## Resistivity of a tilted single-crystal line of a layered conductor

A homogeneous layered crystal carries a steady current without a magnetic field and obeys the local, linear Ohm's law

$$E_i=\sum_j \rho_{ij}J_j ,\qquad J_i=\sum_j \sigma_{ij}E_j ,\qquad \sigma=\rho^{-1}.$$

Its resistivity is $\rho_{ab}>0$ for every direction in the conducting planes and $\rho_c>0$ along their normal $\hat c$. The principal conductivities are $\sigma_{ab}=1/\rho_{ab}$ and $\sigma_c=1/\rho_c$.

The $x$ axis runs along the line and makes the angle $\theta$ with the conducting planes, $0\le\theta\le\pi/2$. The $z$ axis is chosen so that $\hat c$ lies in the $xz$ plane:

$$\hat a=(\cos\theta,0,\sin\theta),\qquad \hat c=(-\sin\theta,0,\cos\theta).$$

Here $\hat a$ lies in the conducting planes, as does $\hat y$. From Problem 5 on, the cross-section is a rectangle of width $w$ along $y$ and height $h$ along $z$.

### Problem 1. The tensors in the frame of the line

Find the components of $\rho$ and $\sigma$ along $x,y,z$.

**Solution.** The three principal directions are $\hat a$, $\hat y$ and $\hat c$, so

$$\rho=\rho_{ab}\left(\hat a\hat a^{T}+\hat y\hat y^{T}\right)+\rho_c\,\hat c\hat c^{T}.$$

Reading off the components gives

$$\begin{aligned}
\rho_{xx}&=\rho_{ab}\cos^2\theta+\rho_c\sin^2\theta,\\
\rho_{zz}&=\rho_{ab}\sin^2\theta+\rho_c\cos^2\theta,\\
\rho_{xz}&=\rho_{zx}=(\rho_{ab}-\rho_c)\sin\theta\cos\theta,
\end{aligned}\tag{1}$$

with $\rho_{yy}=\rho_{ab}$ and $\rho_{xy}=\rho_{yz}=0$. The inverse tensor has the same principal directions and reciprocal principal values. Hence

$$\begin{aligned}
\sigma_{xx}&=\sigma_{ab}\cos^2\theta+\sigma_c\sin^2\theta,\\
\sigma_{zz}&=\sigma_{ab}\sin^2\theta+\sigma_c\cos^2\theta,\\
\sigma_{xz}&=\sigma_{zx}=(\sigma_{ab}-\sigma_c)\sin\theta\cos\theta.
\end{aligned}\tag{2}$$

The determinant of the $xz$ block is the product of its principal values:

$$\rho_{xx}\rho_{zz}-\rho_{xz}^2=\rho_{ab}\rho_c,\qquad \sigma_{xx}\sigma_{zz}-\sigma_{xz}^2=\sigma_{ab}\sigma_c .\tag{3}$$

Inverting the $xz$ block therefore gives $\rho_{xx}=\sigma_{zz}/(\sigma_{ab}\sigma_c)$ and $\sigma_{xx}=\rho_{zz}/(\rho_{ab}\rho_c)$.

### Problem 2. Transverse current blocked

The side faces are insulated and the current density is uniform, so $J_y=J_z=0$. Find the line resistivity $\rho_{\rm line}=E_x/J_x$ and the transverse field. Show how the two fields yield $\rho_{ab}$ and $\rho_c$ when $0<\theta<\pi/2$ is known.

**Solution.** With $\mathbf J=(J_x,0,0)$, Ohm's law gives $E_x=\rho_{xx}J_x$, so

$$\boxed{\rho_{\rm line}=\rho_{ab}\cos^2\theta+\rho_c\sin^2\theta}\tag{4}$$

The transverse field is

$$E_z=\rho_{xz}J_x=-(\rho_c-\rho_{ab})\sin\theta\cos\theta\,J_x ,\qquad E_y=0.$$

For $\rho_c>\rho_{ab}$ and $J_x>0$ this field points down, and the top face has the higher potential. The field cancels the net upward current that $E_x$ alone would drive.

Equation (1) gives two combinations of the measured ratios $\rho_{xx}=E_x/J_x$ and $\rho_{xz}=E_z/J_x$:

$$\rho_{xx}+\rho_{xz}\tan\theta=\rho_{ab},\qquad \rho_{xx}-\rho_{xz}\cot\theta=\rho_c .$$

The line resistivity does not depend on how the crystal is turned about the line axis. For a unit vector $\hat n$ along the line, $\hat n^{T}\rho\,\hat n=\rho_{ab}+(\rho_c-\rho_{ab})(\hat n\cdot\hat c)^2$, and $(\hat n\cdot\hat c)^2=\sin^2\theta$ is unchanged by such a turn.

### Problem 3. Transverse field shorted

Now the transverse field is held at zero, $E_y=E_z=0$, and transverse current may flow through an external return path. Find $\rho_{\rm short}=E_x/J_x$ and the direction of the current in the crystal.

**Solution.** With $\mathbf E=(E_x,0,0)$, the conductivity form of Ohm's law gives $J_x=\sigma_{xx}E_x$, so

$$\boxed{\rho_{\rm short}=\frac{1}{\sigma_{ab}\cos^2\theta+\sigma_c\sin^2\theta}}\tag{5}$$

The transverse component is $J_z=\sigma_{xz}E_x$. The current makes an angle $\alpha$ with the line axis, where

$$\tan\alpha=\frac{J_z}{J_x}=\frac{(\sigma_{ab}-\sigma_c)\sin\theta\cos\theta}{\sigma_{ab}\cos^2\theta+\sigma_c\sin^2\theta}.$$

For $\sigma_{ab}>\sigma_c$ and $0<\theta<\pi/2$, the angle $\alpha$ is positive: the current turns towards the conducting planes. Since $\sigma_{xy}=0$, the current along $y$ vanishes as well, and a return path between the top and bottom faces suffices.

### Problem 4. The gap between the two resistivities

Express $\rho_{\rm line}/\rho_{\rm short}$ through $\theta$ and the anisotropy $r=\rho_c/\rho_{ab}$. Find the angle at which it is largest.

**Solution.** The ratio is $\rho_{xx}\sigma_{xx}$. Multiplying out,

$$\begin{aligned}
\frac{\rho_{\rm line}}{\rho_{\rm short}}
&=(\cos^2\theta+r\sin^2\theta)\left(\cos^2\theta+\frac{\sin^2\theta}{r}\right)\\
&=\cos^4\theta+\sin^4\theta+\left(r+\frac1r\right)\sin^2\theta\cos^2\theta .
\end{aligned}$$

The identity $\cos^4\theta+\sin^4\theta=1-2\sin^2\theta\cos^2\theta$ turns this into

$$\frac{\rho_{\rm line}}{\rho_{\rm short}}=1+\frac{(r-1)^2}{4r}\sin^2 2\theta .\tag{6}$$

The added term is never negative, so $\rho_{\rm line}\ge\rho_{\rm short}$. Equality holds for $r=1$, for $\theta=0$ and for $\theta=\pi/2$. At fixed $r\ne1$ the ratio is largest at $\theta=\pi/4$, where it equals $(1+r)^2/(4r)$. Replacing $r$ by $1/r$ leaves it unchanged. For $r=1+\delta$ with small $\delta$, the gap starts at second order, as $\tfrac14\delta^2\sin^2 2\theta$.

### Problem 5. A return path with finite resistance

Facing segments of the top and bottom faces are joined by external ties. The segments are so short that the ties form a continuous distribution along $x$. They carry no current along $x$. A tie serving face area $A$ has resistance $r_A/A$. Find the line resistivity for uniform fields, and recover both earlier cases.

**Solution.** A current density $J_z$ leaves the crystal at the top and returns through the ties to the bottom. The voltage across a tie is

$$V_{\rm top}-V_{\rm bottom}=r_AJ_z=-E_zh .$$

With $\kappa=r_A/h$ this reads $E_z=-\kappa J_z$. Ohm's law for the $z$ component then gives

$$\rho_{xz}J_x+\rho_{zz}J_z=-\kappa J_z
\quad\Rightarrow\quad
J_z=-\frac{\rho_{xz}}{\rho_{zz}+\kappa}J_x .$$

Inserting this into $E_x=\rho_{xx}J_x+\rho_{xz}J_z$ yields

$$\rho(\kappa)=\rho_{xx}-\frac{\rho_{xz}^2}{\rho_{zz}+\kappa}.\tag{7}$$

For $\kappa\to\infty$ the second term vanishes and $\rho(\kappa)\to\rho_{\rm line}$. For $\kappa=0$, equation (3) gives $\rho(0)=\rho_{ab}\rho_c/\rho_{zz}=1/\sigma_{xx}=\rho_{\rm short}$. The derivative $d\rho/d\kappa=\rho_{xz}^2/(\rho_{zz}+\kappa)^2$ is not negative, so $\rho(\kappa)$ rises from the shorted to the blocked value, or stays constant if $\rho_{xz}=0$.

At $\kappa=\rho_{zz}$ the subtracted term is half its value at $\kappa=0$. The resistivity is then the mean of the two limits, and the corresponding areal tie resistance is $r_A=\rho_{zz}h$.

### Problem 6. How far the end contacts reach

An insulated line has no ties. Its end contacts impose potentials that do not depend on $y$. Show that the field away from the ends approaches the blocked solution, and find the decay length.

**Solution.** Let $\mathbf E=-\nabla\phi$. Charge conservation and the insulated faces require

$$\sigma_{xx}\phi_{xx}+2\sigma_{xz}\phi_{xz}+\sigma_{zz}\phi_{zz}=0,\qquad
\sigma_{xz}\phi_x+\sigma_{zz}\phi_z=0\ \text{ at } z=0,h,$$

where subscripts on $\phi$ denote derivatives. Introduce the sheared coordinate

$$u=x-\beta z,\qquad \beta=\frac{\sigma_{xz}}{\sigma_{zz}},\qquad \phi(x,z)=\Phi(u,z).$$

Then $\phi_x=\Phi_u$ and $\phi_z=\Phi_z-\beta\Phi_u$. The mixed derivative drops out, and equation (3) reduces the problem to

$$\frac{\sigma_{ab}\sigma_c}{\sigma_{zz}^2}\,\Phi_{uu}+\Phi_{zz}=0,\qquad \Phi_z=0\ \text{ at } z=0,h .$$

Wherever the slanted segment $u=\text{const}$, $0\le z\le h$, lies inside the line, $\Phi$ can be expanded in cosines:

$$\Phi=\sum_{n=0}^{\infty}f_n(u)\cos\frac{n\pi z}{h},\qquad f_n''=k_n^2f_n,\qquad k_n=\frac{n\pi\sigma_{zz}}{h\sqrt{\sigma_{ab}\sigma_c}} .$$

The term $n=0$ is linear, $f_0=A+Bu$. It gives $E_x=-B$ and $E_z=\beta B$, hence $J_z=0$ and

$$J_x=\left(\sigma_{xx}-\frac{\sigma_{xz}^2}{\sigma_{zz}}\right)E_x=\frac{\sigma_{ab}\sigma_c}{\sigma_{zz}}E_x=\frac{E_x}{\rho_{xx}} .$$

This is the blocked solution of Problem 2. Each term with $n\ge1$ is a sum of $e^{-k_nu}$ and $e^{+k_nu}$, which decay away from the left and the right end. The slowest decay belongs to $n=1$. Using $\sigma_{zz}=\sigma_{ab}\sigma_c\rho_{xx}$, its length is

$$\ell=\frac1{k_1}=\frac{h}{\pi}\,\frac{\sqrt{\rho_{ab}\rho_c}}{\rho_{ab}\cos^2\theta+\rho_c\sin^2\theta}.\tag{8}$$

The slanted segments extend $|\beta|h$ along $x$. Equation (4) therefore describes an insulated line at distances from both ends that exceed $|\beta|h$ by many times $\ell$.

### Problem 7. A model V$_2$AlC grain filling a line

A model grain stands for V$_2$AlC. It is assumed to be a uniaxial layered conductor with assumed resistivities $\rho_{ab}=$ 200 Ω nm and $\rho_c=$ 600 Ω nm. The numbers below are results of this model.

The grain fills a line of width 20 nm and height 40 nm, and the line axis makes an angle of 30° with the conducting planes. Two voltage taps at equal height are 500 nm apart, and each is 200 nm from the nearer end. The voltage between them is 2 mV, with current along $+x$.

Find (a) the blocked and shorted resistivities and the resistances between the taps, (b) the transverse voltage in the blocked case and the current direction in the shorted case, (c) the areal tie resistance that gives the mean resistivity, and (d) the decay of the end disturbance in the insulated line.

**Solution.** (a) Equations (4) and (5) give the resistivities. Each resistance is $R=\rho L/(wh)$, where $L$ is the tap spacing and $\rho$ the resistivity of the case.

| Transverse condition | Resistivity (Ω nm) | Resistance between taps (Ω) |
|---|---:|---:|
| current blocked | 300 | 188 |
| field shorted | 240 | 150 |

Their ratio is 1.25, in agreement with equation (6).

How does the choice between blocked current and shorted field affect the resistivity at other tilt angles? The plot shows $\rho_{\rm line}$ and $\rho_{\rm short}$ against $\theta$ with the principal resistivities held at $\rho_{ab}=$ 200 Ω nm and $\rho_c=$ 600 Ω nm. Both rise from $\rho_{ab}$ to $\rho_c$, and the blocked value is the higher one at every angle between these ends.

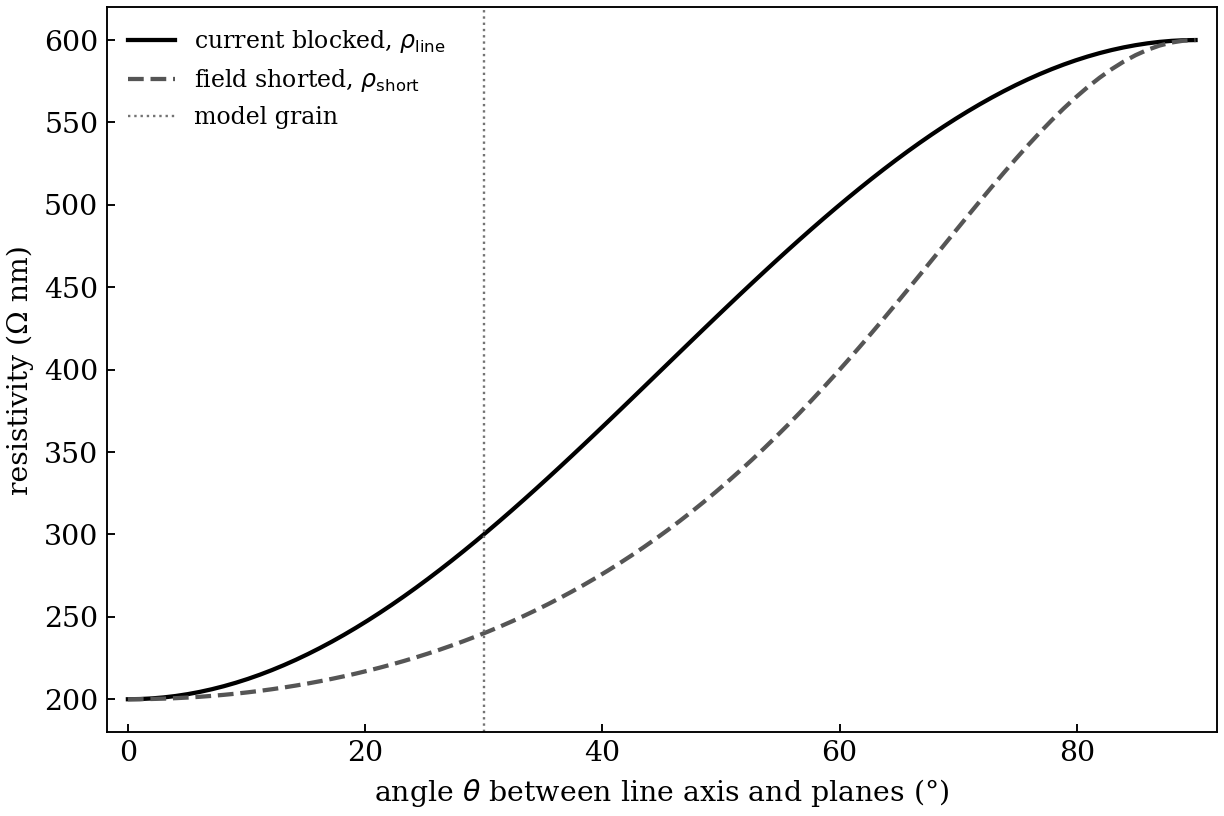

(b) In the blocked case $E_x=V/L$, where $V$ is the tap voltage, and $E_z=(\rho_{xz}/\rho_{xx})E_x$. The transverse voltage is

$$V_{\rm top}-V_{\rm bottom}=-E_zh=\frac{(\rho_c-\rho_{ab})\sin\theta\cos\theta}{\rho_{\rm line}}\,\frac{Vh}{L},$$

which equals 0.0924 mV, with the top face positive. In the shorted case the transverse voltage is zero, and the current in the crystal makes an angle of 19.1° with the line axis, turned towards the conducting planes.

(c) The component $\rho_{zz}$ is 500 Ω nm. Ties with $r_A=\rho_{zz}h=$ 20000 Ω nm² give the mean resistivity, 270 Ω nm.

(d) Equation (8) gives $\ell=$ 14.7 nm. The slanted segments of Problem 6 extend $|\beta|h=$ 23.1 nm along $x$. The distance from an end to the nearer tap exceeds this by 177 nm, which is more than ten times $\ell$. Over this excess the slowest disturbance falls by the factor 5.95 × 10⁻⁶. With insulated side faces, the model grain is thus described by the blocked formula:

$$\rho_{\rm line}=\rho_{ab}\cos^2\theta+\rho_c\sin^2\theta ,$$

with the value 300 Ω nm.